# The Pauli problem: position and momentum densities do not fix the state

**Conventions.** One particle of mass $m$ moves on a line, with $p=-i\hbar\,\partial_x$. Wave functions are normalised, smooth and rapidly decreasing. Two of them describe the same state if they differ by a constant phase, that is, if their squared overlap $F=|\langle\phi|\psi\rangle|^2$ equals 1. Integrals run over the whole line. The momentum wave function is

$$\tilde\psi(p)=\frac{1}{\sqrt{2\pi\hbar}}\int e^{-ipx/\hbar}\,\psi(x)\,dx .$$

The variances are $\sigma_x^2$ and $\sigma_p^2$, "width" means standard deviation, and the covariance is

$$C=\tfrac12\langle xp+px\rangle-\langle x\rangle\langle p\rangle .$$

For $\operatorname{Re}z>0$ and real $k$, with the principal square root,

$$\int e^{-zx^2-ikx}\,dx=\sqrt{\frac{\pi}{z}}\;e^{-k^2/4z}. \tag{1}$$

The Pauli problem asks whether $|\psi(x)|^2$ and $|\tilde\psi(p)|^2$ together determine the state.

## Problem 1. A partner with the same densities

Let $|\psi(x)|$ be even and set $\phi(x)=\psi^*(-x)$.

(a) Show that $\phi$ and $\psi$ have the same position density and the same momentum density.

(b) Relate their covariances. Give a sufficient condition for the two states to differ.

**Solution.** (a) By the premise, $|\phi(x)|^2=|\psi(-x)|^2=|\psi(x)|^2$. In the Fourier integral substitute $y=-x$:

$$\tilde\phi(p)=\frac{1}{\sqrt{2\pi\hbar}}\int e^{ipy/\hbar}\,\psi^*(y)\,dy=\tilde\psi(p)^* .$$

Hence $|\tilde\phi(p)|^2=|\tilde\psi(p)|^2$.

(b) The even density gives $\langle x\rangle=0$ in both states. Since $x$ and $p$ are Hermitian, $\tfrac12\langle xp+px\rangle=\operatorname{Re}\langle xp\rangle$, so

$$C_\psi=\hbar\int x\,J_\psi(x)\,dx,\qquad J_\psi=\operatorname{Im}(\psi^*\psi'). \tag{2}$$

For the partner, $\phi^*(x)\phi'(x)=-\psi(-x)\,[\psi'(-x)]^*$. The minus sign and the conjugation cancel in the imaginary part, which leaves $J_\phi(x)=J_\psi(-x)$. The factor $x$ in (2) is odd, and therefore

$$C_\phi=-C_\psi .$$

A constant phase does not change $C$. So if $|\psi|$ is even and $C_\psi\neq0$, then $\psi$ and $\phi$ are different states with the same two densities.

## Problem 2. Chirped Gaussians

For $a>0$ and $b>0$ define

$$\psi_\pm(x)=\left(\frac{2a}{\pi}\right)^{1/4}e^{-z_\pm x^2},\qquad z_\pm=a\pm ib,\qquad |z|=\sqrt{a^2+b^2}.$$

Find both densities and the covariance. Which parameters do the densities determine?

**Solution.** The modulus is even and $\psi_-(x)=\psi_+^*(-x)$, so the two are partners in the sense of Problem 1. The position density is $\sqrt{2a/\pi}\,e^{-2ax^2}$. Equation (1) with $k=p/\hbar$ gives

$$\tilde\psi_\pm(p)=\left(\frac{2a}{\pi}\right)^{1/4}\frac{e^{-p^2/4\hbar^2z_\pm}}{\sqrt{2\hbar z_\pm}} .$$

With $\operatorname{Re}(1/z_\pm)=a/|z|^2$,

$$|\tilde\psi_\pm(p)|^2=\frac{1}{\hbar|z|}\sqrt{\frac{a}{2\pi}}\;\exp\left(-\frac{a\,p^2}{2\hbar^2|z|^2}\right).$$

Both densities are centred Gaussians, with

$$\sigma_x^2=\frac{1}{4a},\qquad \sigma_p^2=\frac{\hbar^2(a^2+b^2)}{a}. \tag{3}$$

The phase of $\psi_\pm$ is $\mp bx^2$, so $J_\pm=\mp2bx\,|\psi_\pm|^2$. Equation (2) yields

$$C_\pm=\mp2\hbar b\,\sigma_x^2=\mp\frac{\hbar b}{2a},\qquad\text{that is,}\qquad \langle xp+px\rangle_\pm=\mp\frac{\hbar b}{a}. \tag{4}$$

The probability current is $\hbar J_\pm/m$. It points towards the origin for $\psi_+$ and away from it for $\psi_-$: the packet $\psi_+$ contracts, the packet $\psi_-$ expands.

Equations (3) and (4) combine to

$$\sigma_x^2\sigma_p^2-C_\pm^2=\frac{\hbar^2}{4}. \tag{5}$$

The position density determines $a$. The momentum density then determines $b^2$, and with it $|C|=\hbar b/2a$. The sign of $C$ stays open.

## Problem 3. How different are the partners?

(a) Compute the squared overlap of $\psi_+$ and $\psi_-$.

(b) One of the two states is prepared, each with probability 1/2. Find the probability of a wrong guess after a measurement of $x$ or of $p$.

(c) Find the least error probability over all measurements on one copy.

**Solution.** (a) Since $\psi_-^*=\psi_+$, equation (1) with $k=0$ gives

$$\langle\psi_-|\psi_+\rangle=\sqrt{\frac{2a}{\pi}}\int e^{-2(a+ib)x^2}dx=\sqrt{\frac{a}{a+ib}} .$$

Take the squared modulus and use (3):

$$F=\frac{a}{\sqrt{a^2+b^2}}=\frac{\hbar}{2\sigma_x\sigma_p}<1. \tag{6}$$

The shared densities thus fix the squared overlap of the two states that they fail to separate. For $b/a\to\infty$ it tends to zero.

(b) The outcome has the same distribution for both states, so each guessing rule errs with probability 1/2. The same holds for any number of copies, if each copy is measured once, in $x$ or in $p$.

(c) Let $\rho_\pm=|\psi_\pm\rangle\langle\psi_\pm|$. A measurement followed by a guess is described by an operator $E$ with $0\le E\le1$, where $\operatorname{tr}(E\rho)$ is the probability of guessing "+" in the state $\rho$. The error probability is

$$P=\tfrac12\operatorname{tr}[(1-E)\rho_+]+\tfrac12\operatorname{tr}(E\rho_-)=\tfrac12-\tfrac12\operatorname{tr}(ED),\qquad D=\rho_+-\rho_- .$$

The operator $D$ vanishes on the orthogonal complement of the plane spanned by $\psi_\pm$. It has $\operatorname{tr}D=0$ and $\operatorname{tr}D^2=2(1-F)$, so its two nonzero eigenvalues are $\pm\sqrt{1-F}$. The trace $\operatorname{tr}(ED)$ is largest when $E$ projects on the eigenvector with the positive eigenvalue. This gives the Helstrom bound

$$P_{\min}=\tfrac12\left(1-\sqrt{1-F}\right)<\tfrac12 . \tag{7}$$

## Problem 4. Free flight reveals the covariance

From $t=0$ the particle evolves under $H=p^2/2m$. Let $s(t)$ be its position width; $\sigma_x$, $\sigma_p$ and $C$ keep their values at $t=0$.

(a) Express $C$ through the width at one time $t>0$.

(b) Show that a Gaussian $e^{-zx^2}$ stays Gaussian and that $\sigma_x$, $\sigma_p$ and $s(t)$ determine $z$.

(c) Find when $\psi_+$ is narrowest, and its width at that time.

**Solution.** (a) In the Heisenberg picture $p$ is constant and $x(t)=x+pt/m$. The variance of this sum is

$$s^2(t)=\sigma_x^2+\frac{2Ct}{m}+\frac{\sigma_p^2t^2}{m^2}. \tag{8}$$

Solving for the covariance,

$$C=\frac{m}{2t}\left[s^2(t)-\sigma_x^2-\frac{\sigma_p^2t^2}{m^2}\right]. \tag{9}$$

(b) Insert $A(t)\,e^{-\zeta(t)x^2}$ into $i\hbar\,\partial_t\psi=-(\hbar^2/2m)\,\partial_x^2\psi$ and compare powers of $x$:

$$\dot\zeta=-\frac{2i\hbar}{m}\,\zeta^2,\qquad \frac{\dot A}{A}=-\frac{i\hbar}{m}\,\zeta .$$

With $\zeta(0)=z$ the solution is

$$\zeta(t)=\frac{z}{w},\qquad A(t)=\frac{A(0)}{\sqrt w},\qquad w=1+\frac{2i\hbar zt}{m}. \tag{10}$$

The real part of $1/\zeta=1/z+2i\hbar t/m$ stays positive. The position density therefore remains a centred Gaussian, and its variance is (8). Inverting (3) and (4),

$$\operatorname{Re}z=\frac{1}{4\sigma_x^2},\qquad \operatorname{Im}z=-\frac{C}{2\hbar\sigma_x^2}.$$

With $C$ from (9), three widths determine the state, on the premise that it is a pure centred Gaussian.

(c) For $\psi_+$ the linear term in (8) is negative. The parabola has its minimum at $t_f$, where (5) gives the width:

$$t_f=\frac{m|C|}{\sigma_p^2},\qquad s_+^2(t_f)=\sigma_x^2-\frac{C^2}{\sigma_p^2}=\frac{\hbar^2}{4\sigma_p^2}. \tag{11}$$

## Problem 5. One position reading after a flight

One copy of $\psi_+$ or $\psi_-$, each with probability 1/2, flies freely for a time $t>0$. An ideal detector then reads its position. Find the best guessing rule, its error probability and the best flight time.

**Solution.** By (8), $s_->s_+$. Put $r=s_-/s_+>1$. The error is least if one guesses the state with the larger density at the observed point. The two densities cross where

$$\frac{e^{-x^2/2s_+^2}}{s_+}=\frac{e^{-x^2/2s_-^2}}{s_-},$$

that is, at $|x|=x_c$ with

$$x_c=\sqrt2\,u\,s_-,\qquad u=\sqrt{\frac{\ln r}{r^2-1}} .$$

Guess $\psi_+$ for $|x|<x_c$ and $\psi_-$ otherwise. An error occurs if the narrow packet is found outside this interval or the wide packet inside it:

$$P_x=\tfrac12\left[\operatorname{erfc}(ru)+\operatorname{erf}(u)\right]. \tag{12}$$

$P_x$ falls as $r$ grows. Indeed, at fixed $x_c/s_+$ a larger $r$ leaves the first kind of error unchanged and lowers the second, and moving the threshold to its new optimum cannot raise the sum. So the best time maximises $r$. From (8),

$$r^2=\frac{1+g}{1-g},\qquad g=\frac{2|C|t/m}{\sigma_x^2+\sigma_p^2t^2/m^2}.$$

The denominator of $g$ is at least $2\sigma_x\sigma_pt/m$, with equality when its two terms are equal. Hence $g\le|C|/\sigma_x\sigma_p=b/|z|$, and the maximum of $r$ is reached at

$$t_*=\frac{m\sigma_x}{\sigma_p},\qquad r_*=\sqrt{\frac{|z|+b}{|z|-b}}=\frac{|z|+b}{a}. \tag{13}$$

Both for $t\to0$ and for $t\to\infty$ one has $g\to0$, so $r\to1$ and $P_x\to1/2$. In the first limit both widths tend to $\sigma_x$. In the second, both ratios $s_\pm/t$ tend to $\sigma_p/m$. Either limit returns one of the two shared densities.

## Problem 6. An expanding and a contracting Rb atom

Model a single $^{87}$Rb atom, of mass $m=$ 86.909 amu, as a particle on a line that feels no force in flight. It starts in the ground state of a harmonic trap with an assumed frequency $\omega/2\pi=$ 50 Hz. The trap is switched off suddenly, and the atom flies for $t_0=$ 10 ms. The end of this flight defines $t=0$.

In one preparation nothing further is done. In the other, a harmonic pulse $V=\tfrac12m\kappa x^2\,\delta(t)$ acts at $t=0$ and multiplies the wave function by $e^{-im\kappa x^2/2\hbar}$.

(a) Choose $\kappa$ so that the two preparations are partners.

(b) Find their shared widths, their covariances and their squared overlap.

(c) Follow both packets in further free flight. Compare the best position reading with the Helstrom bound.

(d) Suppose that repeated runs of one of the preparations give a width of 2.0 µm at $t=$ 5 ms. Which one was it?

**Solution.** (a) The ground state is a Gaussian with real $z_0=m\omega/2\hbar$ and width $\sigma_0=\sqrt{\hbar/2m\omega}=$ 1.08 µm. Put $\tau=\omega t_0=$ 3.14. In (10), $w=1+i\tau$, so that

$$\zeta=\frac{z_0}{1+i\tau}=a-ib,\qquad a=\frac{z_0}{1+\tau^2},\qquad b=\tau a .$$

Up to a constant phase, the undisturbed atom is in the expanding state $\psi_-$. The pulse adds $im\kappa/2\hbar$ to $\zeta$. It produces the contracting state $\psi_+$ if $m\kappa/2\hbar=2b$, which requires

$$\kappa=\frac{4\hbar b}{m}=\frac{2\omega\tau}{1+\tau^2}.$$

For the model, $\kappa=$ 182 s$^{-1}$.

(b) Equations (3), (4) and (6) give:

- position width of both states: $\sigma_x=\sigma_0\sqrt{1+\tau^2}=$ 3.56 µm;
- velocity width of both states: $\sigma_p/m=\omega\sigma_0=$ 0.339 mm/s;
- covariances: $C_\pm/\hbar=\mp\tau/2=\mp$ 1.57;
- squared overlap: $F=1/\sqrt{1+\tau^2}=$ 0.303.

The pulse changes neither density, and hence not the mean kinetic energy, yet it changes the state.

(c) Equation (8) becomes

$$s_\pm^2(t)=\sigma_0^2\left[1+\omega^2(t\mp t_0)^2\right].$$

In agreement with (11), the contracting packet returns to the trap width $\sigma_0$ at $t_f=t_0$. By (13), the best time for one reading is later, $t_*=\sqrt{1+\tau^2}/\omega$, with $r_*=\tau+\sqrt{1+\tau^2}$. The last column below follows from (12).

| Time | $t$ (ms) | expanding, $s_-$ (µm) | contracting, $s_+$ (µm) | $r$ | $P_x$ |
|---|---|---|---|---|---|
| start | 0 | 3.56 | 3.56 | 1 | 1/2 |
| $t_0/2$ | 5 | 5.20 | 2.01 | 2.59 | 0.286 |
| $t_0$ | 10 | 6.86 | 1.08 | 6.36 | 0.146 |
| $t_*$ | 10.5 | 7.03 | 1.09 | 6.44 | 0.145 |
| $10\,t_0$ | 100 | 37.3 | 30.5 | 1.22 | 0.452 |

At $t_*$, guess "contracting" if the atom is found within $x_c=$ 2.13 µm of the centre. This rule errs with probability 0.145. That is below the value 1/2 for a measurement of $x$ or $p$ at $t=0$, and above the bound $P_{\min}=$ 0.0827 from (7).

Equation (12), with the widths $s_\pm(t)$ above, extends this comparison to every flight time; the figure shows $P_x$ for $\omega/2\pi=$ 50 Hz and $t_0=$ 10 ms. The error is least at $t_*=$ 10.5 ms, and even there it stays above the Helstrom bound. For very short and very long flights it returns to 1/2, because the reading then samples the shared position density or the shared momentum density.

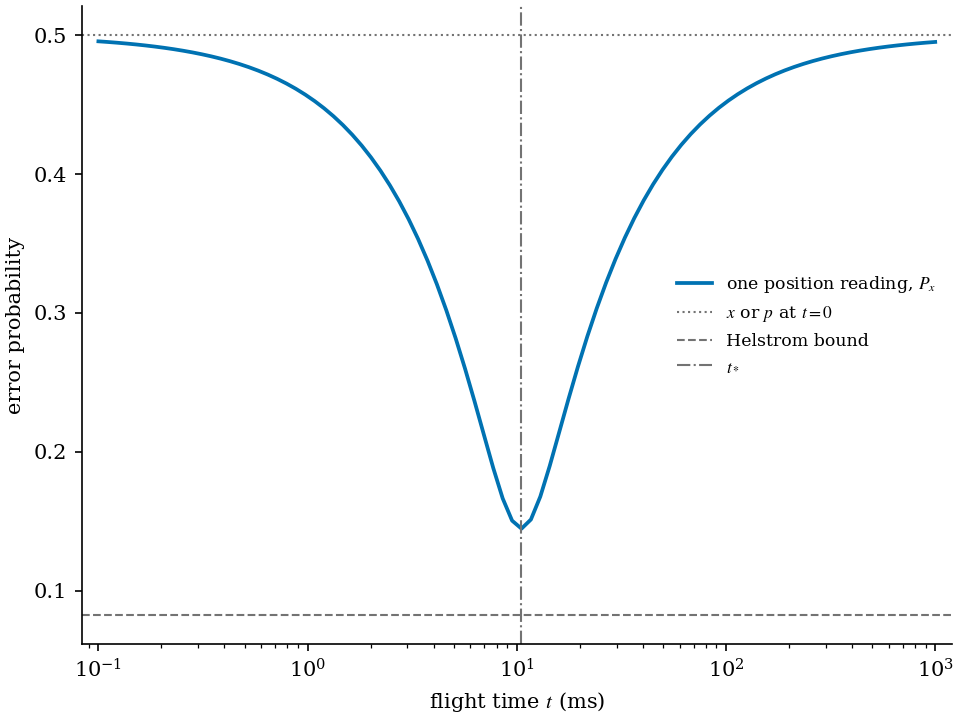

(d) Insert the reading and the shared widths into (9): $C/\hbar=$ −1.58. The covariance is negative, so the atom was prepared in the contracting state $\psi_+$. The position density at this later time supplies the sign that the position and momentum densities at $t=0$ leave open.